## Problem

A magnetic Bragg peak of Sr₂IrO₄ is modelled at the iridium L₂ and L₃ edges, where the core electron comes from 2p₁/₂ and 2p₃/₂ respectively. The moments lie in the basal plane. Does a missing L₂ peak show that the octahedra are cubic?

**Model and data**

- Each Ir site has five electrons in the $t_{2g}$ orbitals $d_x=yz$, $d_y=zx$, $d_z=xy$, hence one hole. Axes follow the octahedron, with $z\parallel c$. Mixing with $e_g$ is left out.
- The spin-orbit parameter is assumed to be $\zeta=$ 0.4 eV.
- The tetragonal field $\Delta$ is the energy of $xy$ minus that of $yz,zx$. Two assumed cases are $\Delta=$ −0.2 eV (case 1) and 0.3 eV (case 2).
- The radial 2p–5d dipole integral $R$ is assumed to be the same at both edges.
- The two magnetic sublattices carry opposite pseudospins and enter the reflection with phases $+1$ and $-1$.
- At each edge, all substates of the core level share one energy denominator.

Find the magnetic scattering vector at both edges for basal moments, and compare it with that for moments along $c$.

## Solution

### Step 1: Find the hole state

Let $\eta$ be a normalised two-component spinor, $\sigma_k$ the Pauli matrices and $\mathbf n=\eta^\dagger\boldsymbol\sigma\eta$ the pseudospin direction. Within $t_{2g}$, $\langle d_i|L_k|d_j\rangle=i\epsilon_{kij}$, with $L$ in units of $\hbar$. The product rule $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$ (summed over $k$) then gives

$$\mathbf L\cdot\mathbf S\,|d_j\rangle\sigma_j\eta=\tfrac12\sum_{i\ne j}|d_i\rangle\sigma_i\eta .$$

Take the two normalised states

$$u_1=|d_z\rangle\sigma_z\eta,\qquad u_2=\frac{|d_x\rangle\sigma_x\eta+|d_y\rangle\sigma_y\eta}{\sqrt2}.$$

In this basis the electron Hamiltonian is

$$H=\begin{pmatrix}\Delta&\zeta/\sqrt2\\ \zeta/\sqrt2&\zeta/2\end{pmatrix}.$$

The remaining doublet, $(|d_x\rangle\sigma_x-|d_y\rangle\sigma_y)\eta/\sqrt2$, has energy $-\zeta/2$. The upper root of $H$ is at least $\zeta/2$, so it is the highest level and holds the hole:

$$E=\tfrac12\left[\Delta+\tfrac{\zeta}{2}+\sqrt{\left(\Delta-\tfrac{\zeta}{2}\right)^2+2\zeta^2}\right].$$

Its state is $\psi=Au_1+Bu_2$, with

$$\frac BA=\frac{\sqrt2\,(E-\Delta)}{\zeta},\qquad A^2+B^2=1,\qquad A,B>0.$$

| Quantity | Case 1 | Case 2 |
|---|---:|---:|
| $E$ (eV) | 0.346 | 0.537 |
| $A$ | 0.460 | 0.766 |
| $B$ | 0.888 | 0.643 |

For $\Delta=0$, $E=\zeta$ and $B/A=\sqrt2$. This is the cubic $j_{\rm eff}=1/2$ state.

### Step 2: Translate "basal moment" into pseudospin

A filled $t_{2g}$ shell has no moment. The moment of the five electrons is therefore $+\mu_B\langle\psi|\mathbf L+2\mathbf S|\psi\rangle$, which evaluates to

$$\mu_z=\mu_B(A^2-2B^2)n_z,\qquad \mu_{x,y}=-\mu_B(A^2+\sqrt2AB)n_{x,y}.$$

A basal moment thus means $n_z=0$, provided that $A^2\ne2B^2$, which is the condition $\Delta\ne\zeta$. At $\Delta=\zeta$, $\mu_z$ vanishes for every $\mathbf n$, so there $n_z=0$ is taken as a separate premise. The basal moments are 0.789 $\mu_B$ in case 1 and 1.28 $\mu_B$ in case 2.

### Step 3: Write the scattering tensor

The photon lifts a core electron $c$ into the hole $\psi$, and the electron then falls back. For incident polarisation $\mathbf e$ and outgoing polarisation $\mathbf e'$, the amplitude is proportional to $\sum_{ab}e'^*_a e_bF_{ab}$, where

$$F_{ab}=\sum_c\langle c|r_a|\psi\rangle\langle\psi|r_b|c\rangle .$$

Define the magnetic vector $\mathbf G$ through the antisymmetric part of the tensor, $F^{\rm mag}_{ab}=i\sum_k\epsilon_{abk}G_k$. The magnetic amplitude is then proportional to $i(\mathbf e'^*\times\mathbf e)\cdot\mathbf G$.

The angular integral gives $\langle p_c|r_a|d_k\rangle=t|\epsilon_{cak}|$ with $t=R/\sqrt5$.

### Step 4: Project on the L₂ core level

For p orbitals, $\langle p_i|l_k|p_j\rangle=-i\epsilon_{kij}$, the opposite sign to $t_{2g}$. The algebra of Step 1 therefore gives $\mathbf l\cdot\mathbf s=-1$ for the states

$$|c_\chi\rangle=\frac1{\sqrt3}\sum_j|p_j\rangle\sigma_j\chi ,$$

where $\chi$ is a normalised spinor. These are the 2p₁/₂ states. Their dipole elements are $\langle c_\chi|r_a|\psi\rangle=\chi^\dagger T_a/\sqrt3$. With $\kappa=A-B/\sqrt2$,

$$\begin{aligned}
T_x&=t\left(A\sigma_y\sigma_z+\tfrac{B}{\sqrt2}\sigma_z\sigma_y\right)\eta=it\kappa\,\sigma_x\eta,\\
T_y&=t\left(A\sigma_x\sigma_z+\tfrac{B}{\sqrt2}\sigma_z\sigma_x\right)\eta=-it\kappa\,\sigma_y\eta,\\
T_z&=\tfrac{tB}{\sqrt2}\left(\sigma_x\sigma_y+\sigma_y\sigma_x\right)\eta=0.
\end{aligned}$$

Summing over the two core spinors gives $F_{ab}=T_b^\dagger T_a/3$, or

$$F^{L_2}=\frac{t^2\kappa^2}{3}\begin{pmatrix}1&in_z&0\\-in_z&1&0\\0&0&0\end{pmatrix},\qquad
\mathbf G^{L_2}=\frac{t^2\kappa^2}{3}(0,0,n_z).$$

Two different extinctions follow:

1. **Cubic field:** $\kappa=0$, so every 2p₁/₂ dipole element vanishes, for any moment direction.
2. **Basal pseudospin:** $n_z=0$, so the magnetic part vanishes for any $\Delta$. The diagonal, non-magnetic part remains when $\kappa\ne0$.

The diagonal part is the same on both sublattices and cancels in the reflection. The magnetic parts add to $2\mathbf G$. A rotation of an octahedron about $c$ leaves $F^{L_2}$ unchanged, so it does not restore the peak.

### Step 5: Obtain L₃ by subtraction

The 2p₁/₂ and 2p₃/₂ states together span the 2p shell. Summing over the whole shell gives

$$\mathbf G^{L_2}+\mathbf G^{L_3}=t^2\left(\frac{AB}{\sqrt2}n_x,\ \frac{AB}{\sqrt2}n_y,\ \frac{B^2}{2}n_z\right).$$

Subtracting the L₂ part leaves

$$G^{L_3}_{x,y}=\frac{t^2AB}{\sqrt2}n_{x,y},\qquad G^{L_3}_z=t^2\left(\frac{B^2}{2}-\frac{\kappa^2}{3}\right)n_z .$$

### Step 6: Insert the numbers

The table lists magnitudes per site, in units of $t^2$, for a unit pseudospin along the stated direction.

| Magnetic vector | Case 1 ($t^2$) | Case 2 ($t^2$) |
|---|---:|---:|
| L₂, basal | 0 | 0 |
| L₃, basal | 0.289 | 0.348 |
| L₂, along $c$ | 0.00944 | 0.0324 |
| L₃, along $c$ | 0.385 | 0.174 |

For moments along $c$, the squared ratio $|G^{L_2}_z/G^{L_3}_z|^2$ is 6.01 × 10⁻⁴ in case 1 and 0.0346 in case 2. This ratio leaves out the energy denominators and the polarisation geometry of the two edges.

The tetragonal field $\Delta$ is varied in the plot of the magnetic vectors per site, with $\zeta=$ 0.4 eV held fixed and a unit pseudospin. For a basal pseudospin, the L₂ vector is zero throughout while the L₃ vector stays finite. For a pseudospin along $c$, the L₂ vector vanishes only at the cubic point $\Delta=0$.

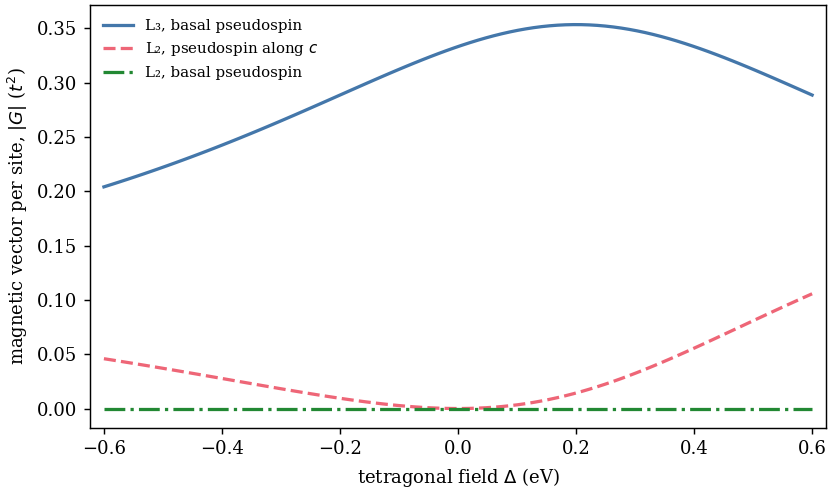

## Answer

No. In this model, a basal pseudospin extinguishes the L₂ magnetic peak at every tetragonal field, while the L₃ vector stays finite. The missing peak therefore does not determine $\Delta$ and does not single out the cubic $j_{\rm eff}=1/2$ state. A pseudospin component along $c$ makes the L₂ magnetic vector finite when $\Delta\ne0$.